\section*{Channel transit delay at the onset of velocity saturation}

\textbf{Student.} I want the time an electron needs to cross the gated channel of a high-electron-mobility transistor. With a low mobility I would take the constant-mobility result, and with a short gate I would take $L/v_s$. Which one applies when the device sits between the two?

\textbf{Lecturer.} One formula covers both, provided we fix the bias point and the velocity law. Here are the premises.

\begin{enumerate}
\item The channel runs from $x=0$ at the source end of the gate to $x=L$ at the drain end, with width $W$. All voltages refer to these two ends, so the access resistances lie outside the calculation.
\item The gradual-channel relation holds. The mobile electron charge per area has magnitude $Cu(x)$, where $C$ is a uniform gate capacitance per area and
\begin{equation}
u(x)=V_{GS}-V_T-V(x).
\label{eq:u}
\end{equation}
Here $V(x)$ is the channel potential, with $V(0)=0$, and $V_T$ is a uniform threshold voltage. I write $u_s=u(0)>0$ and $u_d=u(L)$.
\item The state is steady, without gate leakage or net trapping. The current magnitude $I$ is then the same at every $x$.
\item The current is carried by drift. With the field magnitude $E=dV/dx=-du/dx$, the electron speed is
\begin{equation}
v=\mu E \quad (E\le E_c), \qquad v=v_s=\mu E_c \quad (E\ge E_c).
\label{eq:v}
\end{equation}
\end{enumerate}

\textbf{Student.} You drop the diffusion current, yet the low-field regime is called diffusive. Isn't that a contradiction?

\textbf{Lecturer.} The word refers to the scattering-limited motion behind $v=\mu E$. It does not say that a density gradient drives the current. By premise 4 the gradient term is absent in both regimes.

\subsection*{Why charge over current is a time}

\textbf{Student.} You will presumably compute $Q/I$, with $Q$ the magnitude of the mobile charge under the gate. Why should that ratio be the crossing time of an electron, when the speed changes along the channel?

\textbf{Lecturer.} An electron at $x$ moves with $dx/dt=v(x)$, so its crossing time is the integral of $dx/v$. The current at $x$ is charge per length times speed, $I=WCu\,v$, which gives $1/v=WCu/I$. Since $I$ does not depend on $x$,
\begin{equation}
\tau=\int_0^L\frac{dx}{v(x)}=\frac{1}{I}\int_0^L WCu(x)\,dx=\frac{Q}{I}.
\label{eq:tau}
\end{equation}
The varying speed is accounted for: where electrons are slow, the charge is dense in the same proportion.

\subsection*{The bias point}

\textbf{Student.} Then we need the onset of saturation. I would put it at pinch-off, $u_d=0$.

\textbf{Lecturer.} Test that against the velocity law. The speed cannot exceed $v_s$, so $I=WCu_dv(L)\le WCv_su_d$. With $u_d=0$ the current would vanish. A finite current needs a finite $u_d$.

\textbf{Student.} So where does the velocity saturate first?

\textbf{Lecturer.} As long as $E\le E_c$ everywhere, the current is
\begin{equation}
I=WC\mu\,u\,E=-WC\mu\,u\,\frac{du}{dx}.
\label{eq:I}
\end{equation}
For $I>0$ this makes $u$ fall towards the drain, and $E=I/(WC\mu u)$ therefore rises towards the drain. The field reaches $E_c$ first at $x=L$. We define the onset of saturation by $E(L)=E_c$, which means
\begin{equation}
I=WCv_su_d .
\label{eq:onset}
\end{equation}

\textbf{Student.} Why stop there? I could raise the drain voltage and let a saturated stretch grow under the gate.

\textbf{Lecturer.} Suppose such a stretch had a finite length. Inside it $v=v_s$, so $I=WCuv_s$ would force $u$ to be constant. Then $E=-du/dx=0$, which contradicts $E\ge E_c$. The gradual-channel relation and a saturated stretch of finite length exclude each other, so our premises take us up to the onset and no further.

\subsection*{The drain-end overdrive}

\textbf{Student.} Fine. We have two expressions for the current, so $u_d$ should follow.

\textbf{Lecturer.} It does. Integrate (\ref{eq:I}) from $0$ to $L$:
\begin{equation}
IL=WC\mu\int_{u_d}^{u_s}u\,du=\frac{WC\mu}{2}\left(u_s^2-u_d^2\right).
\label{eq:IL}
\end{equation}
Insert (\ref{eq:onset}) with $v_s=\mu E_c$ and cancel $WC\mu$:
\begin{equation}
u_s^2-u_d^2=2E_cL\,u_d .
\label{eq:quad}
\end{equation}
This is a quadratic equation for $u_d$. The product of its roots is $-u_s^2<0$, so exactly one root is positive:
\begin{equation}
u_d=\sqrt{u_s^2+(E_cL)^2}-E_cL .
\label{eq:ud}
\end{equation}
Equation (\ref{eq:quad}) also shows that $u_d<u_s$, as a falling $u(x)$ requires. The channel voltage at the onset is $V(L)=u_s-u_d$.

\subsection*{The charge and the delay}

\textbf{Student.} To get $Q$ I would first solve for $u(x)$ and then integrate over $x$.

\textbf{Lecturer.} You can skip the profile by changing the variable. Equation (\ref{eq:I}) gives $dx=-(WC\mu/I)\,u\,du$. The limits $x=0$ and $x=L$ become $u_s$ and $u_d$, and the minus sign exchanges them:
\begin{equation}
Q=WC\int_0^L u\,dx=\frac{(WC)^2\mu}{I}\int_{u_d}^{u_s}u^2\,du
=\frac{(WC)^2\mu}{3I}\left(u_s^3-u_d^3\right).
\label{eq:Q}
\end{equation}
Divide by $I$ and use (\ref{eq:onset}) for $I^2$. The factor $(WC)^2$ cancels:
\begin{equation}
\boxed{\;\tau=\frac{Q}{I}=\frac{\mu\left(u_s^3-u_d^3\right)}{3v_s^2u_d^2}\;}
\label{eq:main}
\end{equation}
with $u_d$ from (\ref{eq:ud}). Neither the gate capacitance nor the width enters.

\textbf{Student.} I can't read anything from that. Numerator and denominator both change with $u_s$.

\textbf{Lecturer.} Use the ratio of the overdrives at the two ends, $r=u_s/u_d$. Multiplying numerator and denominator by the conjugate of (\ref{eq:ud}) gives
\begin{equation}
r=\frac{\sqrt{u_s^2+(E_cL)^2}+E_cL}{u_s}=z+\sqrt{1+z^2},
\qquad z=\frac{E_cL}{u_s}.
\label{eq:r}
\end{equation}
Dividing (\ref{eq:quad}) by $u_d^2$ gives $r^2-1=2E_cL/u_d$, hence $u_d=2E_cL/(r^2-1)$. Put this into (\ref{eq:main}) and use $\mu E_c=v_s$:
\begin{equation}
\tau=\frac{\mu u_d(r^3-1)}{3v_s^2}
=\frac{2L}{3v_s}\,\frac{r^3-1}{r^2-1}
=\frac{2L}{3v_s}\,\frac{r^2+r+1}{r+1}
=\frac{2L}{3v_s}\left(r+\frac{1}{r+1}\right).
\label{eq:taur}
\end{equation}
The third form follows by cancelling $r-1$, which is positive, and the last from $r^2+r+1=r(r+1)+1$.

\subsection*{The two limits, with bounds}

\textbf{Student.} Now show me that my two favourite formulas come out. And please don't just drop terms.

\textbf{Lecturer.} Then let us bound $\tau$ from both sides. Call your formulas
\begin{equation}
\tau_\mu=\frac{4L^2}{3\mu u_s},\qquad \tau_v=\frac{L}{v_s},
\qquad \frac{\tau_\mu}{\tau_v}=\frac{4v_sL}{3\mu u_s}=\frac{4z}{3}.
\label{eq:asym}
\end{equation}
For the lower bounds, note that $\sqrt{1+z^2}>z$ gives $r>2z$. Equation (\ref{eq:taur}) then yields $\tau>(2L/3v_s)\,2z=\tau_\mu$. Next, $r+1/(r+1)$ has the derivative $1-1/(r+1)^2>0$ and equals $3/2$ at $r=1$. Since $r>1$, we get $\tau>\tau_v$.

For the upper bound, $\sqrt{1+z^2}<1+z$ gives $r<1+2z$, and $r>1$ gives $1/(r+1)<1/2$. The bracket in (\ref{eq:taur}) is therefore smaller than $3/2+2z$. Together,
\begin{equation}
\max(\tau_\mu,\tau_v)<\tau<\tau_\mu+\tau_v .
\label{eq:bounds}
\end{equation}

\textbf{Student.} And the limits?

\textbf{Lecturer.} They follow by squeezing. Divide (\ref{eq:bounds}) by $\tau_\mu$: the ratio $\tau/\tau_\mu$ lies between $1$ and $1+3/(4z)$. Divide by $\tau_v$: the ratio $\tau/\tau_v$ lies between $1$ and $1+4z/3$. Hence
\begin{equation}
\tau\to\frac{4L^2}{3\mu u_s}\quad (u_s\ll E_cL),
\qquad
\tau\to\frac{L}{v_s}\quad (u_s\gg E_cL),
\label{eq:limits}
\end{equation}
where each arrow means that the ratio of the two sides tends to one.

\textbf{Student.} The factor $4/3$ bothers me. The voltage along the channel is nearly $u_s$ in the first limit. A uniform field $u_s/L$ would give $L^2/(\mu u_s)$.

\textbf{Lecturer.} The field is not uniform. In that limit $u_d/u_s=1/r\to0$, and integrating (\ref{eq:I}) from $0$ to $x$ gives $u=u_s\sqrt{1-x/L}$. The mean of the square root over the channel is $2/3$, so $Q\to\frac{2}{3}WCLu_s$. From (\ref{eq:IL}), $I\to WC\mu u_s^2/(2L)$. Their ratio is $4L^2/(3\mu u_s)$. Electrons spend extra time near the source, where the field is below its mean, and this outweighs the time gained near the drain.

\textbf{Student.} What does a lower mobility do if $v_s$, $L$ and $u_s$ stay the same?

\textbf{Lecturer.} By (\ref{eq:r}), $z=v_sL/(\mu u_s)$ grows, so $r$ grows, and by (\ref{eq:taur}) $\tau$ grows too. The device moves towards the constant-mobility limit.

\subsection*{Is this the small-signal delay?}

\textbf{Student.} One more objection. In a small-signal model I would use $dQ/dI$ instead of $Q/I$. Are they equal?

\textbf{Lecturer.} Let us compute it for a definite variation: $u_s$ changes slowly, and the drain voltage follows so that the channel stays at the onset. With $Q=I\tau$,
\begin{equation}
\frac{dQ}{dI}=\tau+I\,\frac{d\tau/dr}{dI/dr}.
\label{eq:dq}
\end{equation}
From $I=WCv_su_d$ and $u_d=2E_cL/(r^2-1)$ we have $dI/dr=-2rI/(r^2-1)$. Differentiating (\ref{eq:taur}) gives
\begin{equation}
\frac{d\tau}{dr}=\frac{2L}{3v_s}\left[1-\frac{1}{(r+1)^2}\right]=\frac{2L}{3v_s}\,\frac{r(r+2)}{(r+1)^2}.
\end{equation}
The second term in (\ref{eq:dq}) is thus
\begin{equation}
I\,\frac{d\tau/dr}{dI/dr}=-\frac{L}{3v_s}\,\frac{(r+2)(r-1)}{r+1},
\end{equation}
and the sum becomes
\begin{equation}
\frac{dQ}{dI}=\frac{L}{3v_s}\,\frac{r^2+r+4}{r+1}
=\frac{L}{3v_s}\left(r+\frac{4}{r+1}\right).
\label{eq:dqdi}
\end{equation}
The correction is negative for $r>1$, so $dQ/dI<\tau$. For $r\to1$ both tend to $L/v_s$. For $r\to\infty$ the ratio of $dQ/dI$ to $\tau$ tends to $1/2$, because there $Q\propto u_s$ while $I\propto u_s^2$. The crossing time of an electron is $\tau$; the derivative describes how the stored charge follows the current along this bias path.

\subsection*{A low-mobility AlGaN-channel model}

\textbf{Student.} Let me try numbers for an AlGaN-channel transistor, where I expect to be between the limits.

\textbf{Lecturer.} Treat it as a model device. Take an assumed mobility $\mu$ of 200 cm$^2$/(V\,s) and an assumed saturation velocity $v_s$ of 0.1 $\mu$m/ps. The gate length is 0.5 $\mu$m and the source-end overdrive $u_s$ is 3 V.

\textbf{Student.} Then $E_c=v_s/\mu$ is 5 V/$\mu$m, and $E_cL$ is 2.50 V. That gives $z=0.833$. From (\ref{eq:ud}), $u_d$ is 1.41 V, so the onset lies at a channel voltage of 1.59 V, and $r=2.14$. The delay from (\ref{eq:main}) is
\begin{equation}
\tau=8.18\ \mathrm{ps}.
\end{equation}

\textbf{Lecturer.} Compare it with your two starting formulas.

\textbf{Student.} The constant-mobility formula gives $\tau_\mu=5.56$ ps and the saturated one $\tau_v=5$ ps. Both are too small, and their sum, 10.6 ps, is too large, as (\ref{eq:bounds}) demands. The derivative (\ref{eq:dqdi}) is 5.68 ps.

\textbf{Lecturer.} So for this model neither limit can replace the full expression: $\tau$ exceeds the larger of the two by 47.2 percent.

The full delay $\tau$ follows the falling line $\tau_\mu$ at low mobility and levels off towards $\tau_v$ at high mobility, always staying below their sum. The curves show these delays at the onset of saturation against $\mu$, with $v_s$ = 0.1 $\mu$m/ps, $L$ = 0.5 $\mu$m and $u_s$ = 3 V held fixed. The two limits cross at 222 cm$^2$/(V\,s), close to the mobility of our model device, which is why neither of them serves there.

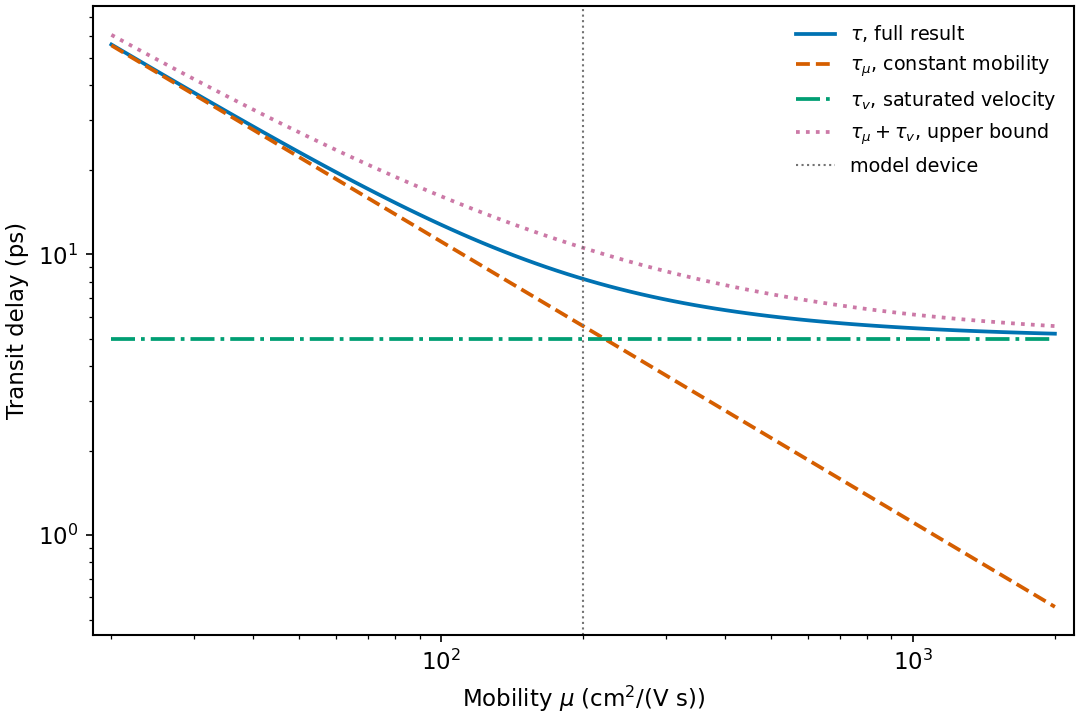

